# Image-charge reference energy in a thin oxide film

A point charge $q$ sits at depth $z$ in a film of thickness $d$ and relative permittivity $\varepsilon_1$. Both sides of the film are half-spaces of relative permittivity $\varepsilon_2$. The interfaces are flat and sharp, and both media are linear and isotropic. Energies are in SI form, with

$$K=\frac{q^2}{4\pi\varepsilon_0\varepsilon_1},\qquad \beta=\frac{\varepsilon_1-\varepsilon_2}{\varepsilon_1+\varepsilon_2},\qquad r=\frac{\varepsilon_1}{\varepsilon_2},\qquad u=\frac zd .$$

The polarisation energy $W$ is measured from the same charge in infinite medium 1. It is the shift of the defect formation energy from its isolated bulk value under three premises: the local bonding is that of the bulk, the charge-free film carries no field, and the electron energy is measured from the same band edge in both cases.

## Dimensional analysis

The field equations are linear, so $W\propto q^2$. The combination $K$ has the dimension of energy times length, which leaves

$$W=\frac Kd\,w(u,\beta).$$

At fixed $u$ and fixed permittivities, doubling $d$ halves the shift and doubling $q$ multiplies it by four.

## From one interface to the film

For one interface, place an image $\beta' q$ at the mirror point. Continuity of the potential gives a transmitted amplitude $1+\beta'$. Continuity of the normal displacement then requires $\varepsilon_1(1-\beta')=\varepsilon_2(1+\beta')$, so $\beta'=\beta$. The image lies at distance $2z$, and charging from zero to $q$ gives a factor $\tfrac12$:

$$W_1=\frac{K\beta}{4z}.$$

In the film, each reflection multiplies the image strength by $\beta$. Even reflections lie at distances $2nd$ on both sides. Odd ones lie at $2(z+nd)$ and $2(d-z+nd)$. Hence, for $|\beta|<1$,

$$w=-\tfrac12\ln(1-\beta^2)+\tfrac14\sum_{n=0}^{\infty}\beta^{2n+1}\left[\frac1{n+u}+\frac1{n+1-u}\right].$$

At the centre, the images form pairs of strength $\beta^n$ at distance $nd$, so

$$W_{\rm c}=\frac Kd\sum_{n=1}^{\infty}\frac{\beta^n}{n}=-\frac Kd\ln(1-\beta)=\frac Kd\ln\frac{1+r}{2}.$$

**Metal gates.** An ideal conductor is the limit $\varepsilon_2\to\infty$, $\beta\to-1$, with both gates at the same potential. Combine the even and odd terms of the sum in pairs. The paired terms fall as $1/n^2$, and the remainder, of order $(1+\beta)\ln(1+\beta)$, vanishes. With the digamma function $\psi$ and Euler's constant $\gamma$,

$$w(u,-1)=\tfrac14\left[\psi(u)+\psi(1-u)+2\gamma\right].$$

At $u=\tfrac12$ this equals $-\ln2$, in agreement with the centre formula.

## Regimes of each parameter

### Depth, between metal gates

Expanding the digamma functions at small $u$ gives

$$W=-\frac{K}{4z}\left[1+2\zeta(3)\left(\frac zd\right)^3+\dots\right],$$

where $\zeta$ is the Riemann zeta function. Near the centre,

$$W=-\frac Kd\left[\ln2+\tfrac72\zeta(3)\left(\frac zd-\frac12\right)^2+\dots\right].$$

Since $\psi''<0$ for positive argument, $w(u,-1)$ is concave. It is also symmetric about $u=\tfrac12$, so the centre is the position of weakest lowering.

### Thickness, at fixed depth

For metal gates, the depth expansion shows that the far gate contributes $-K\zeta(3)z^2/(2d^3)$ at leading order. For $0<|\beta|<1$, setting $u\to0$ in all terms except the nearest image gives instead

$$W=\frac{K\beta}{4z}-\frac Kd\,\frac{(1+\beta)^2}{4\beta}\ln(1-\beta^2)+O\!\left(\frac{Kz}{d^2}\right).$$

The $1/d$ term vanishes as $\beta\to-1$. The approach to the one-interface value is therefore as $d^{-3}$ between metals and as $d^{-1}$ between dielectrics.

### Permittivity ratio, at the centre

| Regime | $w(\tfrac12,\beta)$ |
|---|---|
| $r\ll1$ (towards metal) | $-\ln2+r$ |
| $r$ near 1 (weak contrast) | $\beta+\beta^2/2$ |
| $r\gg1$ (film of higher permittivity) | $\ln(r/2)+1/r$ |

In the middle row, the term $\beta$ is the sum of two one-interface energies, each $K\beta/(2d)$. The term $\beta^2/2$ comes from double reflection.

### Film permittivity, at fixed surroundings

Because $K\propto1/\varepsilon_1$, the centre energy varies as $\ln[(1+r)/2]/r$ when $\varepsilon_2$, $q$ and $d$ are fixed. For $r\ll1$ it is negative with magnitude proportional to $1/\varepsilon_1$. For $r\gg1$ it is positive and falls as $\ln(r/2)/r$. In between it has one maximum, where

$$\ln\frac{1+r}{2}=\frac{r}{1+r}.$$

The left side minus the right side has derivative $r/(1+r)^2>0$, so the root is unique. It lies at $r=$ 3.31.

## Where the crossovers lie

1. **Sign.** The centre energy changes sign at $r=1$. A surrounding medium of higher permittivity lowers the formation energy, and one of lower permittivity raises it.
2. **Near gate to mid-film, metal gates.** The leading forms $-K/(4z)$ and $-K\ln2/d$ meet at $z_\times=d/(4\ln2)$, or 0.361 of the thickness.
3. **Onset of the far gate, metal gates.** The far gate adds one tenth to the one-gate energy at $z/d=$ 0.335. The leading correction alone places this point at $[20\zeta(3)]^{-1/3}=$ 0.346.
4. **Thermal energy, metal gates.** The centre lowering equals $k_{\rm B}T$ at $d_T=K\ln2/(k_{\rm B}T)$. In a thinner film the lowering exceeds $k_{\rm B}T$ at every depth, because it is weakest at the centre.

## Numbers: charged vacancy in HfO₂ between TiN gates

The model represents the vacancy by a point charge $q=+2e$ and the HfO₂ film by an assumed relative permittivity of 20. Each TiN gate is taken as an ideal conductor, $\beta=-1$. The film is 5 nm thick and the temperature is 300 K. These inputs give $K=$ 0.288 eV nm.

| Depth $z$ (nm) | One gate, $-K/(4z)$ (meV) | Two gates, $W$ (meV) |
|---|---:|---:|
| 0.5 | −144 | −144 |
| 1 | −72.0 | −73.4 |
| 2.5 (centre) | −28.8 | −39.9 |

At the centre, the one-gate formula misses a factor $2\ln2=$ 1.39. The near-gate and mid-film forms cross at $z_\times=$ 1.80 nm.

The two-gate energy $W$ is compared with its near-gate form $-K/(4z)$ and its mid-film form $-K\ln2/d$ from one side of the film to the centre, with $q=+2e$, $\varepsilon_1=$ 20 and $d=$ 5 nm held fixed. $W$ follows the near-gate form at small depth and flattens onto the mid-film value at the centre. Its distance from the lower of the two forms is largest where they cross, at $z_\times$.

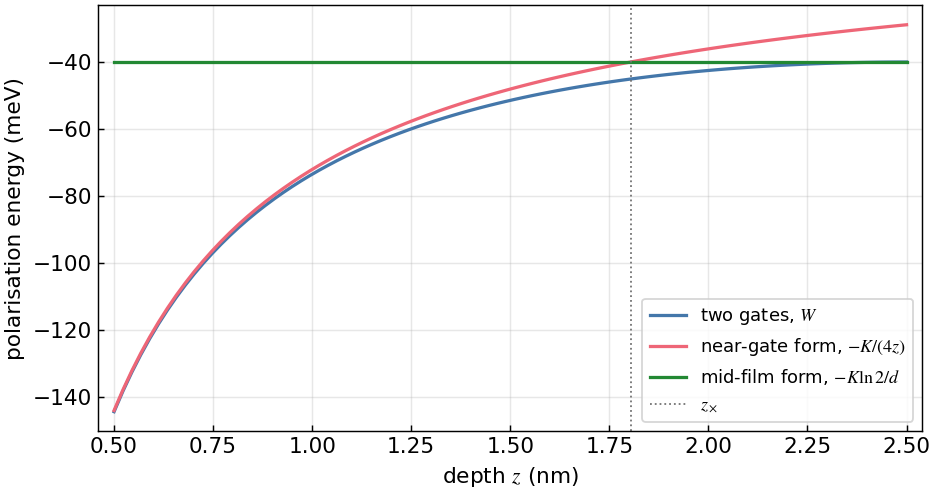

The thermal crossover thickness is $d_T=$ 7.72 nm. The model film is thinner than this, so the lowering exceeds $k_{\rm B}T$ throughout it.

**Transition level.** Let the neutral vacancy have no image shift. Equating the formation energies of the $+2$ and neutral states gives a level shift of $-W/2$. At the centre, the $(+2/0)$ level therefore moves up by 20.0 meV relative to the oxide band edge.

**Free-standing film as reference.** Replace both gates by vacuum, $\varepsilon_2=1$, and keep the charge at the centre. The shift becomes 135 meV, with the opposite sign. Going from the free-standing to the gated film changes the formation energy by

$$\Delta W=-\frac Kd\ln(1+\varepsilon_1),$$

which is −175 meV here. A formation energy computed for an isolated free-standing slab must include this term before it describes the gated film.